# Coherent strain energy of a GeSn layer on Ge(115)

## Question and conventions

A coherent Ge$_{1-x}$Sn$_x$ layer with $x=$ 0.1 lies on Ge(115). Derive its elastic energy density for a general unit normal $\mathbf n$, find the orientations of least and greatest energy, and evaluate the result for (115).

Premises: linear elasticity, cubic layer and substrate with parallel crystal axes, an unstrained substrate, a uniform layer and a traction-free surface. Components refer to the cube axes. The misfit strain is $e=(a_s-a_f)/a_f$, with $a_s$ and $a_f$ the relaxed lattice parameters of substrate and layer; $e<0$ means in-plane compression.

The layer is a model. Its misfit is assumed to be $e=$ −1.5 %, and it is assumed to have the elastic constants of Ge: $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (compiled values, Råsander 2015). Define

$$K=C_{11}+2C_{12},\qquad H=C_{11}-C_{12}-2C_{44},\qquad g=C_{12}+C_{44}.$$

Here $K=$ 225 GPa, $H=$ −53 GPa and $g=$ 115 GPa.

## Attempt (WRONG)

Coherency fixes every in-plane vector's relative change at $e$. The displacement gradient, measured from the relaxed layer, is therefore $u_{i,j}=e\,\delta_{ij}+b_i n_j$ with an unknown vector $\mathbf b$. The traction on the surface is

$$\boldsymbol\sigma\mathbf n=eK\mathbf n+\Gamma\mathbf b,\qquad \Gamma_{ik}=\sum_{jl}C_{ijkl}n_jn_l .$$

For a cubic crystal,

$$\Gamma_{ik}=(C_{44}+Hn_i^2)\,\delta_{ik}+g\,n_in_k .$$

The surface is free, so $\Gamma\mathbf b=-eK\mathbf n$. The right side points along $\mathbf n$, so the attempt keeps the normal-normal component of $\Gamma$ and inverts that number:

$$\mathbf n\cdot\mathbf b=-\frac{eK}{N},\qquad N=\mathbf n\cdot\Gamma\mathbf n=g+C_{44}+Hq,\qquad q=\sum_i n_i^4 .$$

With $\mathbf b$ taken parallel to $\mathbf n$, the energy density comes out as

$$W'=\frac{e^2K}{2}\left[3-\frac{K}{N}\right]\qquad\text{(wrong)}.$$

For $\mathbf n$ along [115] this gives $N=$ 136 GPa and the wrong answer $W'=$ 34.2 J/cm³.

## Symptom

Put the attempt's $\mathbf b=-(eK/N)\,\mathbf n$ back into the traction. Since $(\Gamma\mathbf n)_i=n_i(g+C_{44}+Hn_i^2)$, the surface carries

$$t_i=\frac{eKH}{N}\,n_i\,(q-n_i^2).$$

Its normal part vanishes, because $\sum_i n_i^2(q-n_i^2)=0$. Its magnitude is

$$|\mathbf t|=\frac{|eKH|}{N}\sqrt{\sum_i n_i^6-q^2}\, .$$

On (115) this is a shear traction of 305 MPa on a surface that was declared free.

The square root is the standard deviation of $n_i^2$ under the weights $n_i^2$. For $H\ne0$ and $e\neq0$ it makes $\mathbf t$ vanish exactly when all nonzero $n_i^2$ are equal, which means on {001}, {110} and {111}. A check on those three families therefore cannot reveal the slip.

## Faulty line

The faulty line is $\mathbf n\cdot\mathbf b=-eK/N$. It replaces $\mathbf n\cdot\Gamma^{-1}\mathbf n$ by $1/(\mathbf n\cdot\Gamma\mathbf n)$. Split $\mathbf b$ into $(\mathbf n\cdot\mathbf b)\mathbf n+\mathbf b_\parallel$, with $\mathbf b_\parallel$ in the surface plane. The normal component of the free-surface condition then reads

$$N\,(\mathbf n\cdot\mathbf b)+\mathbf n\cdot\Gamma\mathbf b_\parallel=-eK .$$

The attempt dropped the second term, the coupling between normal strain and shear.

## Mended derivation

**Solve the full vector equation.** Let $D$ be the diagonal matrix with entries $C_{44}+Hn_i^2$, taken as nonzero, and let $\beta=\mathbf n\cdot\mathbf b$. Then $\Gamma\mathbf b=D\mathbf b+g\beta\,\mathbf n$, so

$$\mathbf b=-(eK+g\beta)\,D^{-1}\mathbf n .$$

Multiply by $\mathbf n$ and define

$$S=\mathbf n\cdot D^{-1}\mathbf n=\sum_i\frac{n_i^2}{C_{44}+Hn_i^2}.$$

This gives $\beta=-(eK+g\beta)S$, hence

$$\beta=-\frac{eKS}{1+gS}.$$

**Energy.** The energy density is

$$W=\tfrac12\sum_{ij}\sigma_{ij}u_{i,j}=\tfrac12 e\,\mathrm{tr}\,\boldsymbol\sigma+\tfrac12\,\mathbf b\cdot\boldsymbol\sigma\mathbf n .$$

The last term is zero at a free surface, and $\mathrm{tr}\,\boldsymbol\sigma=K(3e+\beta)$. Therefore

$$\boxed{W=\frac{e^2K}{2}\left[3-\frac{KS}{1+gS}\right]}$$

**Extrema.** Take $e\ne0$, $K>0$, $g>0$, $C_{44}>0$ and $C_{44}+H>0$. The derivative of $S/(1+gS)$ with respect to $S$ is $1/(1+gS)^2>0$, so $W$ falls as $S$ rises. Write $S=\sum_i f(n_i^2)$ with

$$f(X)=\frac{X}{C_{44}+HX},\qquad f''(X)=-\frac{2HC_{44}}{(C_{44}+HX)^3}.$$

For $H<0$, $f$ is strictly convex on $0\le X\le1$, and $f(0)=0$. The chord from 0 to 1 gives $f(X)\le Xf(1)$. Summing with $\sum_i n_i^2=1$ gives $S\le f(1)$, with equality on {001}. Jensen's inequality gives $S/3\ge f(1/3)$, with equality on {111}. Thus $W$ is least on {001} and greatest on {111}:

$$W_{001}=e^2\,\frac{K(C_{11}-C_{12})}{C_{11}},\qquad W_{111}=\frac{6e^2KC_{44}}{K+4C_{44}}.$$

For $H>0$, $f$ is strictly concave and the two families change places. For $H=0$, $W$ does not depend on orientation. In the model $H<0$ and $C_{44}+H=$ 14 GPa, so the first case applies.

## Size of the error on (115)

| Surface | Attempt $W'$ (J/cm³) | Correct $W$ (J/cm³) |
|---|---|---|
| (001) | 31.8 | 31.8 |
| (115) | 34.2 | 33.4 |
| (111) | 41.3 | 41.3 |

The attempt overstates the energy density on (115) by 0.771 J/cm³, or 2.31 % of the correct value. The relative error is independent of the assumed misfit, because $e^2$ cancels.

The tilt of $\mathbf n$ from [001] toward [110], by way of [115] and [111], is the variable against which $W$ and $W'$ are plotted, with the misfit fixed at −1.5 % and the elastic constants at their model values. The two curves meet at (001), (111) and (110). In between the attempt lies too high, most visibly between (001) and (111), where (115) is found.

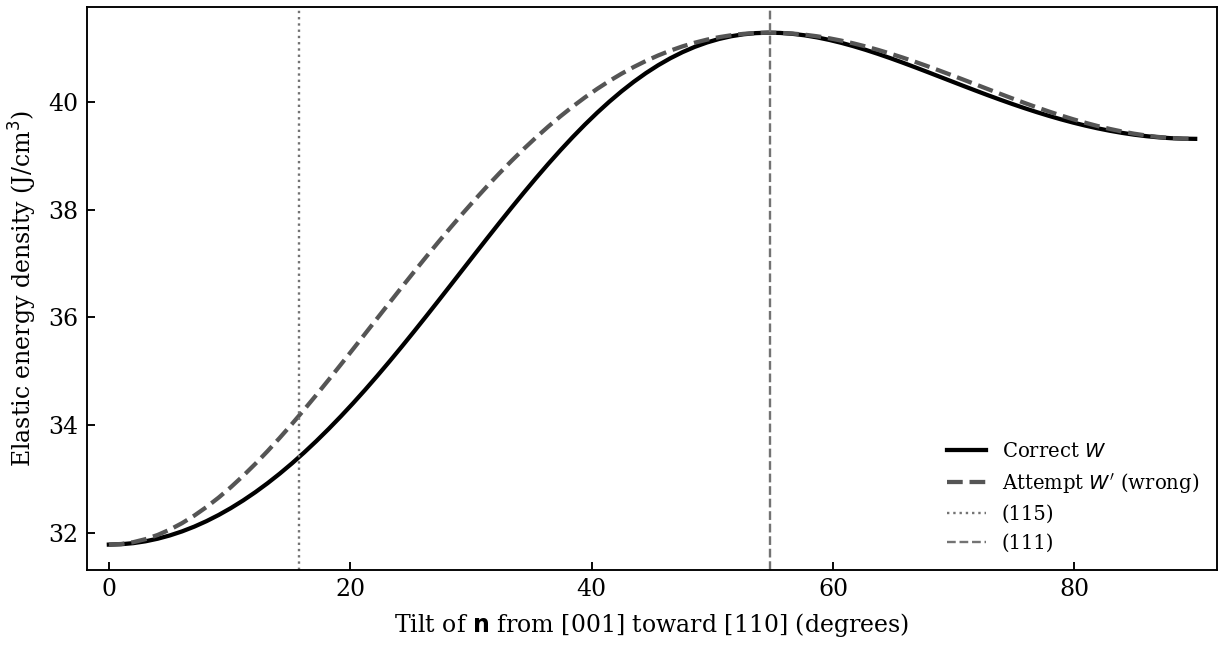

The sign follows from the energy as a function of a trial vector $\mathbf b$,

$$U(\mathbf b)=\tfrac12\left[K\,(3e^2+2e\,\mathbf n\cdot\mathbf b)+\mathbf b\cdot\Gamma\mathbf b\right].$$

For a stable crystal $\Gamma$ is positive definite, and the correct $\mathbf b$ minimises $U$. The attempt minimises $U$ among vectors parallel to $\mathbf n$. Expanding about the true minimum gives

$$W'-W=\tfrac12\,\mathbf t\cdot\Gamma^{-1}\mathbf t\ge0 ,$$

so the spurious shear traction accounts for the whole error.

The slip weighs more in a comparison of orientations. The correct energy excess of (115) over (001) is 1.63 J/cm³, whereas the attempt gives 2.40 J/cm³, an overestimate of 47.3 %.

**Answer:** in the model, $W=$ 33.4 J/cm³ on (115), between the minimum on {001} and the maximum on {111}.